# Logarithmic recovery of etch damage with distributed barriers

I want the fraction of plasma-induced defects that survives an isothermal anneal when the defects do not share one activation barrier. The target is a closed formula in the anneal time, with a bound on its error.

## Premises and notation

1. The damage is a population of independent defects. At $t=0$ the sample is already at temperature $T$, and $T$ stays constant.
2. A defect with barrier $E$ disappears by a first-order process with rate
$$k(E)=f\,e^{-E/k_BT}.$$
The attempt rate $f$ is the same for all defects and constant in time. No defect is created or re-formed during the anneal.
3. At $t=0$ the barriers are uniformly distributed between $E_1$ and $E_2>E_1$. I write $\Delta=E_2-E_1$, so the normalised density of barriers is $1/\Delta$ in this interval and zero outside.

The remaining fraction $F(t)$ is the number of defects at time $t$ divided by the number at $t=0$. I also define the annealing edge
$$E^*(t)=k_BT\,\ln(ft),$$
which is the barrier for which $k(E^*)\,t=1$. The logarithm is natural.

## Step 1: the exact integral

For one barrier value, the number $n$ of defects obeys $dn/dt=-k(E)\,n$, so the surviving fraction in that class is
$$S(E,t)=e^{-k(E)t}=\exp\!\left[-ft\,e^{-E/k_BT}\right]=\exp\!\left[-e^{-(E-E^*)/k_BT}\right].$$
The last form follows from $ft=e^{E^*/k_BT}$. The classes are independent, so I average over the uniform density:
$$F(t)=\frac1\Delta\int_{E_1}^{E_2}\exp\!\left[-ft\,e^{-E/k_BT}\right]dE .$$

I substitute $u=ft\,e^{-E/k_BT}$. Then $du=-u\,dE/k_BT$, hence $dE=-k_BT\,du/u$. The limits become
$$u_1=ft\,e^{-E_1/k_BT}=e^{(E^*-E_1)/k_BT},\qquad u_2=ft\,e^{-E_2/k_BT}=e^{-(E_2-E^*)/k_BT},$$
with $u_1>u_2$. The minus sign reverses the limits:
$$F(t)=\frac{k_BT}{\Delta}\int_{u_2}^{u_1}\frac{e^{-u}}{u}\,du=\frac{k_BT}{\Delta}\,\bigl[G(u_2)-G(u_1)\bigr],\qquad G(u)=\int_u^\infty\frac{e^{-s}}{s}\,ds .$$
Nothing has been approximated so far.

## Step 2: extracting the logarithm

The integral $G(u)$ diverges as $u\to0$, and I need to isolate that divergence together with the constant beside it. I define
$$H(u)=\int_0^u\frac{1-e^{-s}}{s}\,ds ,$$
which is finite because the integrand tends to 1 at $s=0$. For any $u>0$ I split $G$ at $s=1$ and write $e^{-s}=1-(1-e^{-s})$ in the first part:
$$G(u)=\int_u^1\frac{ds}{s}-\int_u^1\frac{1-e^{-s}}{s}\,ds+G(1)=-\ln u-H(1)+H(u)+G(1).$$
Therefore
$$G(u)=-\ln u-C+H(u),\qquad C=H(1)-G(1).$$

To identify $C$ I integrate both terms by parts. In the first,
$$H(1)=\Bigl[(1-e^{-s})\ln s\Bigr]_0^1-\int_0^1e^{-s}\ln s\,ds=-\int_0^1e^{-s}\ln s\,ds .$$
The boundary term vanishes at $s=1$ because $\ln1=0$, and at $s\to0$ because $0\le1-e^{-s}\le s$ and $s\ln s\to0$. In the second,
$$G(1)=\Bigl[e^{-s}\ln s\Bigr]_1^\infty+\int_1^\infty e^{-s}\ln s\,ds=\int_1^\infty e^{-s}\ln s\,ds .$$
Subtracting gives
$$C=-\int_0^\infty e^{-s}\ln s\,ds=-\Gamma'(1)=\gamma ,$$
where the integral is the derivative of $\Gamma(z)=\int_0^\infty s^{z-1}e^{-s}ds$ at $z=1$, and $\gamma$ is Euler's constant, equal to 0.5772 to four figures.

## Step 3: the recovery law and its remainder

I apply this expansion to $G(u_2)$ and leave $G(u_1)$ as it is. With $-\ln u_2=(E_2-E^*)/k_BT$,
$$F(t)=\frac{k_BT}{\Delta}\left[\frac{E_2-E^*}{k_BT}-\gamma+H(u_2)-G(u_1)\right].$$
This is $F=F_{\log}+R$, with
$$\boxed{F_{\log}(t)=\frac{E_2-k_BT\,[\ln(ft)+\gamma]}{E_2-E_1}}\qquad\text{and}\qquad R=\frac{k_BT}{\Delta}\,\bigl[H(u_2)-G(u_1)\bigr].$$

The remainder is small when the edge lies well inside both limits. To make that quantitative, I let $m>0$ be the smaller of the two distances from the edge, in units of $k_BT$:
$$m=\min\!\left(\frac{E_2-E^*}{k_BT},\ \frac{E^*-E_1}{k_BT}\right).$$
Then $u_2\le e^{-m}$ and $u_1\ge e^{m}$.

- **Upper limit.** Since $0\le1-e^{-s}\le s$, the integrand of $H$ lies between 0 and 1, so $0\le H(u_2)\le u_2\le e^{-m}$.
- **Lower limit.** In $G(u_1)$ I replace $1/s$ by its largest value $1/u_1$, so $0\le G(u_1)\le e^{-u_1}/u_1\le e^{-m}$.

The difference of two numbers that both lie between 0 and $e^{-m}$ has magnitude at most $e^{-m}$. Hence
$$|R|\le\frac{k_BT}{\Delta}\,e^{-m}.$$
For $m>\gamma$ I also have $F_{\log}\ge(k_BT/\Delta)(m-\gamma)$, which gives the relative bound
$$\frac{|R|}{F_{\log}}\le\frac{e^{-m}}{m-\gamma}.$$

For a chosen $m$, the corresponding time window is
$$\frac{e^{m}}{f}\,e^{E_1/k_BT}\le t\le\frac{e^{-m}}{f}\,e^{E_2/k_BT}.$$
It is non-empty when $\Delta\ge2m\,k_BT$.

## Step 4: what the constant means

The survival function $S$ is a smooth step in $E$. It rises monotonically from low to high barriers and equals $e^{-1}$ at $E=E^*$. The recovery law can be written as
$$F_{\log}=\frac{E_2-E_s}{\Delta},\qquad E_s=E^*+\gamma k_BT .$$
This is the fraction I would get from a sharp step at $E_s$, with every defect below $E_s$ removed and every defect above it intact. So $\gamma k_BT$ is the shift from the edge, defined by $kt=1$, to the sharp step that leaves the same number of defects. Omitting it would overestimate the remaining fraction by $\gamma k_BT/\Delta$ relative to $F_{\log}$.

## Step 5: the rate of recovery

Both $u_1$ and $u_2$ are proportional to $t$, so $du/d\ln t=u$. With $dG/du=-e^{-u}/u$, the chain rule gives $dG/d\ln t=-e^{-u}$. The exact slope is therefore
$$\frac{dF}{d\ln t}=-\frac{k_BT}{\Delta}\,\bigl(e^{-u_2}-e^{-u_1}\bigr).$$
As $u_2\to0$ and $u_1\to\infty$, the bracket tends to 1. This is the slope of $F_{\log}$:
$$\frac{dF_{\log}}{d\ln t}=-\frac{k_BT}{\Delta}.$$
Each tenfold increase of time lowers $F_{\log}$ by $k_BT\ln10/\Delta$. The attempt rate has dropped out of the slope and enters through the position of the edge.

For two times $t$ and $t'$ inside the window, subtracting the two logarithmic laws gives
$$F_{\log}(t)-F_{\log}(t')=\frac{k_BT}{\Delta}\ln\frac{t'}{t},\qquad\text{so}\qquad \frac{t'}{t}=\exp\!\left[\frac{\Delta\,\bigl(F_{\log}(t)-F_{\log}(t')\bigr)}{k_BT}\right].$$
Equal further reductions of the damage thus cost equal factors of time.

## Numerical illustration: a gallium nitride damage model at 900 K

I take a model of an etch-damaged gallium nitride layer annealed at 900 K. Its parameters are assumed: attempt rate $f=$ 10¹³ s$^{-1}$, lower barrier $E_1=$ 1.5 eV and upper barrier $E_2=$ 3.5 eV. The results below belong to this model.

The thermal energy is $k_BT=$ 0.07756 eV, and the barrier width is $\Delta=$ 2 eV. For an anneal of 600 s,
$$\ln(ft)=\text{36.33},\qquad E^*=\text{2.818}\ \text{eV},\qquad E_s=\text{2.862}\ \text{eV}.$$
The recovery law then gives $F_{\log}=(E_2-E_s)/\Delta=$ 0.3188.

I compare three anneal times with direct numerical integration of the expression for $F(t)$ in Step 1:

| $t$ (s) | $E^*$ (eV) | $F_{\log}$ | $F$ by integration |
|---|---|---|---|
| 60 | 2.639 | 0.4081 | 0.4081 |
| 600 | 2.818 | 0.3188 | 0.3188 |
| 6000 | 2.996 | 0.2295 | 0.2296 |

At all three times the edge lies more than 5 $k_BT$ inside both limits. The upper limit is the nearer one throughout, so the error bound is largest at the longest time. There $m=$ 6.50, and the bound on $|R|$ is 5.9 × 10⁻⁵.

Each tenfold increase of time removes a further 0.0893 of the initial damage. To halve the fraction that remains after 600 s, I set $F_{\log}(t')=F_{\log}(t)/2$ in the time-ratio formula:
$$t'=t\,\exp\!\left[\frac{\Delta\,F_{\log}(t)}{2k_BT}\right].$$
This gives a total anneal time of 3.66 × 10⁴ s, which is 61.0 times the original one. At $t'$ the edge is still 4.69 $k_BT$ below $E_2$, and the relative error bound from Step 3 is 0.0022. The logarithmic law therefore still applies at the longer time, within that bound.

The plot below shows the exact fraction $F$ and the logarithmic law $F_{\log}$ against anneal time, with $T=$ 900 K, $f=$ 10¹³ s$^{-1}$, $E_1=$ 1.5 eV and $E_2=$ 3.5 eV held fixed. Well between the two vertical lines, where the edge $E^*$ is far from both barrier limits, the curves coincide. Near and beyond the lines, $F$ levels off towards 1 at short times and 0 at long times, while $F_{\log}$ continues straight past these values.

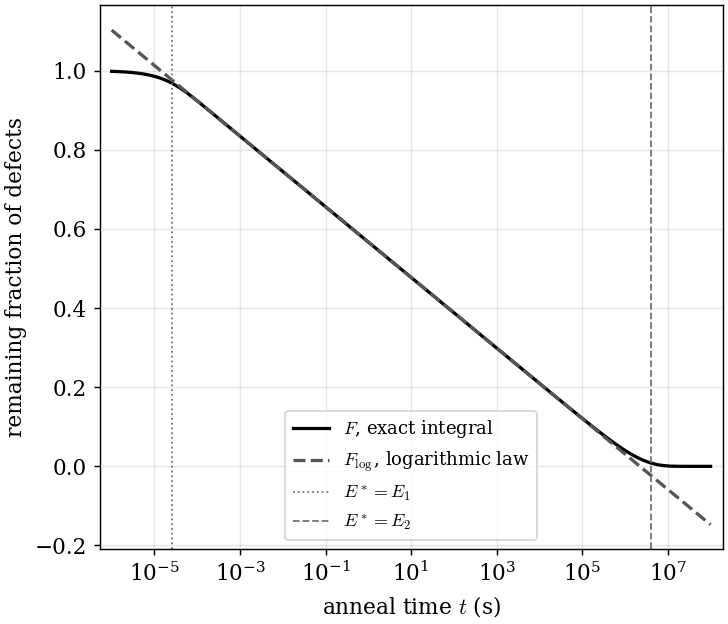

